\subsection*{The law and its conventions}

\textbf{Student.} The frequency-modified fatigue law contains the factor $f^{k-1}$. How can a frequency raised to a fractional power end up in a strain, which is a pure number?

\textbf{Lecturer.} Divide the frequency by a fixed reference frequency $f_0$:
\begin{equation}
g = C\left[N\left(\frac{f}{f_0}\right)^{k-1}\right]^{-b}.
\label{law}
\end{equation}
With $f_0$ as the unit of frequency this reads $g=C[Nf^{k-1}]^{-b}$. Here $g$ is the plastic strain range, the largest minus the smallest plastic strain in a cycle. The cycle frequency $f$ is one over the full period, $N$ is the number of cycles to failure, and $C$ and $b$ are positive constants. Cycling runs without a break, so the time to failure is
\begin{equation}
t=\frac{N}{f}.
\label{time}
\end{equation}

\textbf{Student.} And what is to be shown?

\textbf{Lecturer.} That at fixed $g$
\begin{equation}
N\propto f^{\,1-k},\qquad t\propto f^{-k},\qquad 0\le k\le 1,
\label{claim}
\end{equation}
and that $k=1$ means purely cycle-dependent damage, while $k=0$ means purely time-dependent damage. The first phrase says that the number of cycles at failure is the same at every frequency. The second says that the time at failure is the same at every frequency.

\textbf{Student.} For which joint?

\textbf{Lecturer.} For a model SnAgCu solder joint held at 125~$^\circ$C throughout, so that $C$, $b$ and $k$ are constants. Their values are assumed: $C=$ 0.5, $b=$ 0.5 and $k=$ 0.8, with an assumed reference period $1/f_0$ of 60~s. The numbers below are therefore those of the model.

\subsection*{First derivation: how a life can scale}

\textbf{Student.} If you start from the law, you merely rearrange it. Can you start from something that doesn't contain the factor $f^{k-1}$?

\textbf{Lecturer.} Yes, from two premises. The first is the Coffin--Manson relation at the single frequency $f_0$, namely $g=CN^{-b}$. Solved for the life, it gives
\begin{equation}
N(g,f_0)=\left(\frac{C}{g}\right)^{1/b}.
\label{cm}
\end{equation}
The second premise concerns a change of frequency at fixed $g$. Multiplying the frequency by $\lambda$ multiplies the life by a factor $h(\lambda)$ that depends on neither the starting frequency nor $g$:
\begin{equation}
N(g,\lambda f)=h(\lambda)\,N(g,f).
\label{ratio}
\end{equation}
The function $h$ is positive and continuous.

\textbf{Student.} That leaves $h$ open. Why should it be a power?

\textbf{Lecturer.} Change the frequency twice, first by $\mu$ and then by $\lambda$. The same final frequency is reached in one step by $\lambda\mu$, so
\begin{equation}
h(\lambda\mu)=h(\lambda)\,h(\mu).
\end{equation}
Put $H(x)=\ln h(e^x)$. The product becomes a sum:
\begin{equation}
H(x+y)=H(x)+H(y).
\end{equation}
Setting $x=y=0$ gives $H(0)=0$, and setting $y=-x$ gives $H(-x)=-H(x)$. Repeated addition gives $H(nx)=nH(x)$ for every positive integer $n$. With $x=m/n$ this yields $nH(m/n)=H(m)=mH(1)$, hence $H(m/n)=(m/n)H(1)$.

\textbf{Student.} That covers rational arguments. What about the real numbers between them?

\textbf{Lecturer.} Every real $x$ is a limit of rational numbers, and $H$ is continuous. So $H(x)=xH(1)$ for all real $x$, and $h(\lambda)=\lambda^{H(1)}$. Define $k$ by $H(1)=1-k$. Setting $f=f_0$ and $\lambda=f/f_0$ in (\ref{ratio}), and using (\ref{cm}), we get
\begin{equation}
N=\left(\frac{C}{g}\right)^{1/b}\left(\frac{f}{f_0}\right)^{1-k}.
\label{N}
\end{equation}
Division by $f$ gives the time to failure:
\begin{equation}
t=\frac{1}{f_0}\left(\frac{C}{g}\right)^{1/b}\left(\frac{f}{f_0}\right)^{-k}.
\label{t}
\end{equation}
These are the two scalings in (\ref{claim}).

\textbf{Student.} Where is the law itself?

\textbf{Lecturer.} Multiply (\ref{N}) by $(f/f_0)^{k-1}$. The right side becomes $(C/g)^{1/b}$. Raising both sides to the power $-b$ gives $g/C$ on the right, which is (\ref{law}). All quantities are positive, so each of these steps can be reversed. Whoever is given (\ref{law}) as a premise thus obtains (\ref{N}) and (\ref{t}) from it.

\textbf{Student.} Now the limits. At $k=1$ the time to failure in (\ref{t}) still goes as $1/f$. How can the damage be purely cycle-dependent if the time depends on frequency?

\textbf{Lecturer.} At $k=1$ equation (\ref{N}) reads $N=(C/g)^{1/b}$ at every frequency. A fixed number of cycles must be run, and each takes a time $1/f$. The factor $1/f$ in $t$ is the duration of a cycle, with no further effect of frequency on damage. At $k=0$ equation (\ref{t}) reads $t=(1/f_0)(C/g)^{1/b}$ at every frequency. A fixed time must pass, and $N=ft$ counts the cycles that fit into it.

\textbf{Student.} Could another value of $k$ give the same behaviour?

\textbf{Lecturer.} No. The slopes at fixed $g$ are
\begin{equation}
\frac{\partial\ln N}{\partial\ln f}=1-k,\qquad
\frac{\partial\ln t}{\partial\ln f}=-k.
\end{equation}
The first vanishes for $k=1$ and for no other value, the second for $k=0$ and for no other value.

\textbf{Student.} With $k$ between the limits, slow cycling lowers $N$. Does the joint then fail sooner?

\textbf{Lecturer.} It fails after fewer cycles but after a longer time, because $1-k$ and $k$ are both positive. Take a strain range $g=$ 0.02 and two periods in the model:

\begin{center}
\begin{tabular}{lll}
Period (s) & Cycles to failure & Time to failure (h)\\
\hline
120 & 544 & 18.1\\
1200 & 343 & 114
\end{tabular}
\end{center}

From the short to the long period, the number of cycles changes by a factor of 0.631 and the time by a factor of 6.31. The second factor is the first multiplied by the ratio of the periods, as (\ref{time}) requires.

How does the model joint compare with the two limits when the frequency changes? The figure shows $N$ from (\ref{N}) against $f/f_0$ for $k=0$, $k=$ 0.8 and $k=1$, with $g=$ 0.02, $C=$ 0.5 and $b=$ 0.5 held fixed. The three lines meet at $f=f_0$; the one for $k=1$ is level, the one for $k=0$ rises in proportion to $f$, and the model's line rises only gently between them.

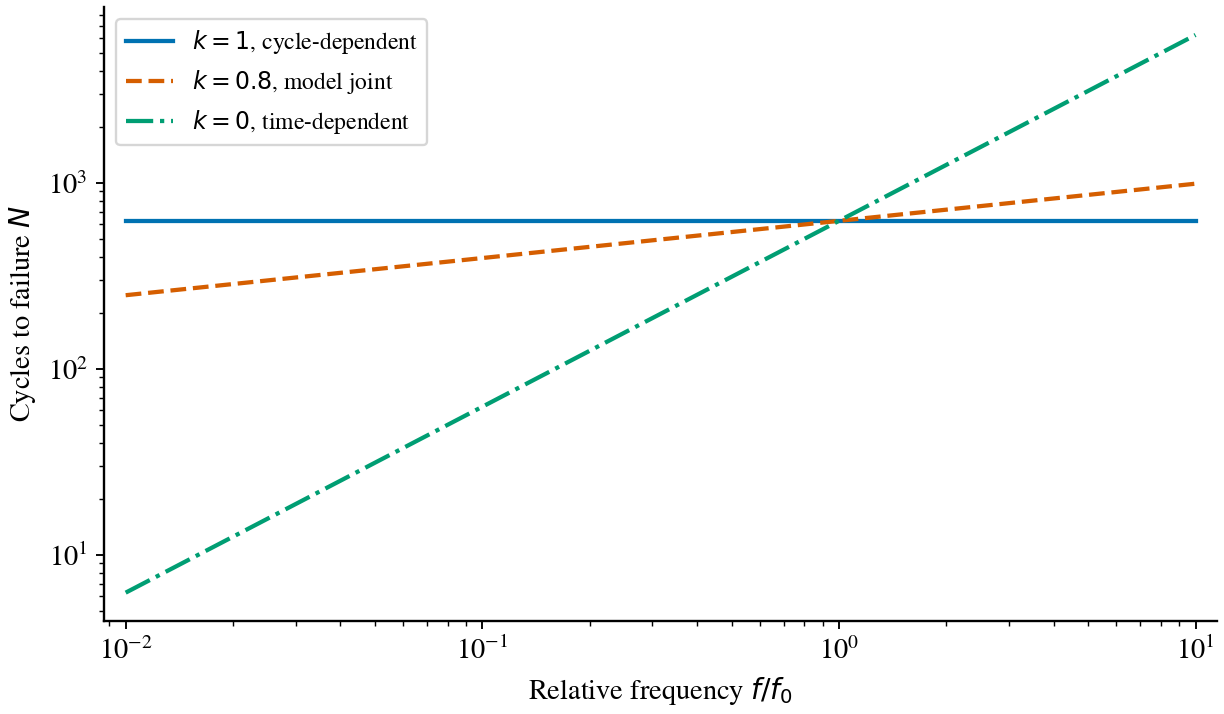

\subsection*{Second derivation: a crack followed through the cycle}

\textbf{Student.} The first route never says what the damage is. Can the exponents come out of a damage process?

\textbf{Lecturer.} Let a crack of length $a$ grow from $a_0$ to a critical length $a_c$, at which the joint fails. Neither the Coffin--Manson relation nor the scaling premise (\ref{ratio}) is used now. The plastic strain follows a waveform of fixed shape,
\begin{equation}
e(\tau)=g\,s(f\tau),
\label{wave}
\end{equation}
where $\tau$ is the running time and $s$ has period 1. In each period $s$ rises once from its minimum to its maximum and falls back once, and the maximum exceeds the minimum by 1. It is continuous and piecewise smooth, and its slope vanishes or jumps at isolated points at most. The strain rate is then $\dot e=gf\,s'(f\tau)$.

\textbf{Student.} And the growth law?

\textbf{Lecturer.} The premise is
\begin{equation}
\frac{da}{d\tau}=A f_0\,w(a)\,g^{p}\left(\frac{|\dot e|}{f_0}\right)^{k}.
\label{rate}
\end{equation}
Here $A$ is a positive number, $w(a)$ is a positive continuous function with the dimension of a length, and $p+k>0$. At $k=0$ the last factor is read as 1.

\textbf{Student.} You left $w(a)$ unspecified. Doesn't the life depend on it?

\textbf{Lecturer.} It does, through one number. Divide (\ref{rate}) by $w(a)$ and integrate. From start to failure the left side gives
\begin{equation}
\Lambda=\int_{a_0}^{a_c}\frac{da}{w(a)},
\end{equation}
which contains neither $g$ nor $f$. Over one period the right side gives
\begin{equation}
\Delta=A f_0\,g^p\int_0^{1/f}\left(\frac{gf\,|s'(f\tau)|}{f_0}\right)^{k}d\tau .
\label{delta}
\end{equation}
Substitute $u=f\tau$, so that $d\tau=du/f$:
\begin{equation}
\Delta=A J_k\,g^{p+k}\left(\frac{f}{f_0}\right)^{k-1},
\qquad
J_k=\int_0^1|s'(u)|^k\,du .
\label{cycle}
\end{equation}
The frequency enters with power $k$ through the strain rate and with power $-1$ through the duration of the cycle.

\textbf{Student.} So that is where $k-1$ comes from. But $\Lambda/\Delta$ needn't be a whole number.

\textbf{Lecturer.} The life is defined as the real number $N=\Lambda/\Delta$, and failure falls within the cycle that this number marks. Hence
\begin{equation}
N=\frac{\Lambda}{A J_k}\,g^{-(p+k)}\left(\frac{f}{f_0}\right)^{1-k},
\qquad
t=\frac{N}{f}=\frac{\Lambda}{A J_k f_0}\,g^{-(p+k)}\left(\frac{f}{f_0}\right)^{-k}.
\label{N2}
\end{equation}
Both scalings in (\ref{claim}) follow at fixed $g$. To recover the law, solve the first equation for $g$:
\begin{equation}
g=\left(\frac{\Lambda}{A J_k}\right)^{b}\left[N\left(\frac{f}{f_0}\right)^{k-1}\right]^{-b},
\qquad b=\frac{1}{p+k}.
\label{law2}
\end{equation}
This is (\ref{law}) with $C=(\Lambda/AJ_k)^b$.

\textbf{Student.} Your $b$ now contains $k$. If I move $k$ to a limit, doesn't $b$ move as well?

\textbf{Lecturer.} It does if $p$ is held fixed. To compare the limits at the same $b$, choose $p=1/b-k$ for each $k$. With $A=\Lambda/(J_kC^{1/b})$ as well, the growth law reproduces any given positive $C$ and $b$ with any $k$ from 0 to 1.

\textbf{Student.} What do the limits mean for the crack?

\textbf{Lecturer.} At $k=1$ the factor $|\dot e|\,d\tau$ in the growth law is the strain path $|de|$, and time drops out. One cycle covers the path $2g$, so $J_1=2$, and the growth per cycle is the same at every frequency. At $k=0$ the strain rate drops out. Then $J_0=1$, and $\Delta$ is proportional to the period. Growth measured by $\int da/w(a)$ therefore advances by equal amounts in equal times, however many cycles they contain.

\textbf{Student.} Does a sine wave give other exponents than a triangular wave?

\textbf{Lecturer.} No, because $J_k$ doesn't contain $f$. The waveform enters $C$ through $J_k$. For a triangular wave with equal ramps $|s'|=2$ and $J_k=2^k$, which is 1.741 in the model. For a sine wave $s=\tfrac12\sin 2\pi u$, so $|s'|=\pi|\cos 2\pi u|$, and the integral gives 1.698. At equal $A$, $\Lambda$ and $p$, the sine wave has the larger $C$, by a factor of 1.013.

\textbf{Student.} Show me one life obtained from the crack.

\textbf{Lecturer.} Take $w(a)=a$ and an assumed ratio $a_c/a_0=$ 20, so that $\Lambda=\ln(a_c/a_0)=$ 3.00. To match the model's $C$ and $b$ with a sine wave, set $p=$ 1.20 and $A=$ 7.06. Integrating (\ref{delta}) over one cycle with a period of 1200~s gives $\Delta=$ 0.00873. The life $\Lambda/\Delta$ is 343 cycles, in agreement with the table.

\textbf{Student.} What if I put a hold into each cycle?

\textbf{Lecturer.} Let the plastic strain stand still for a fixed time $t_h$ in each cycle, and let two equal ramps fill the rest. The ramps take the fraction $1-ft_h$ of the period, and on them $|s'|=2/(1-ft_h)$. For $0<k<1$ this gives
\begin{equation}
J_k=2^k(1-ft_h)^{1-k}.
\end{equation}
Now $J_k$ depends on $f$, and the life is no longer a pure power of frequency. The pure power is lost because the shape in (\ref{wave}) now changes with frequency.

\subsection*{What each route assumes}

\textbf{Student.} Then list what I must accept in each case.

\textbf{Lecturer.} Both routes take a constant temperature, a fixed plastic strain range during each test, and uninterrupted cycling. The first route adds:
\begin{itemize}
\item the Coffin--Manson relation at one frequency;
\item a life that is a function of $g$ and $f$ alone;
\item a continuous factor $h$ that depends on the ratio of the frequencies alone and is the same for every $g$.
\end{itemize}
The second route adds:
\begin{itemize}
\item failure at a fixed crack length, reached from a fixed initial length;
\item the growth law (\ref{rate}), a product of a function of crack length, a power of $g$ and a power of the strain rate;
\item a waveform whose shape doesn't change with frequency.
\end{itemize}

\textbf{Student.} Are they independent, then? Both contain a power of frequency in the end.

\textbf{Lecturer.} The first obtains the power from the functional equation for $h$ and needs no crack. The second puts a power of strain rate into the growth law and obtains the power of frequency by integrating over a cycle. The Coffin--Manson relation is a premise of the first and a result of the second, as (\ref{law2}) shows at $f=f_0$.

\textbf{Student.} I could object to both. Suppose each cycle does a fixed damage $\alpha$, and time adds damage at a fixed rate $\beta$. Isn't that a mixture with $k$ between 0 and 1?

\textbf{Lecturer.} Let failure occur when the summed damage reaches 1, with $\alpha$ and $\beta$ positive and constant at fixed $g$. One cycle contributes $\alpha+\beta/f$, so
\begin{equation}
N=\frac{1}{\alpha+\beta/f}=\frac{f}{\alpha f+\beta}.
\end{equation}
Define a local exponent by $1-k_{\mathrm{loc}}=d\ln N/d\ln f$. Differentiation gives
\begin{equation}
1-k_{\mathrm{loc}}=\frac{\beta}{\alpha f+\beta},
\qquad
k_{\mathrm{loc}}=\frac{\alpha f}{\alpha f+\beta}.
\end{equation}
The exponent lies between 0 and 1, but it changes with frequency.

\textbf{Student.} Which premise does my mixture violate?

\textbf{Lecturer.} In the first route it violates (\ref{ratio}): the frequency $\beta/\alpha$ sets a scale, so the effect of doubling $f$ depends on where you start. In the second route it replaces the single power of strain rate in (\ref{rate}) by a sum of two terms, one with power 1 and one with power 0. The two limits of the law survive as limits of frequency: $k_{\mathrm{loc}}$ tends to 1 as $f$ grows without bound, where damage per cycle dominates, and to 0 as $f$ tends to zero, where damage per unit time dominates.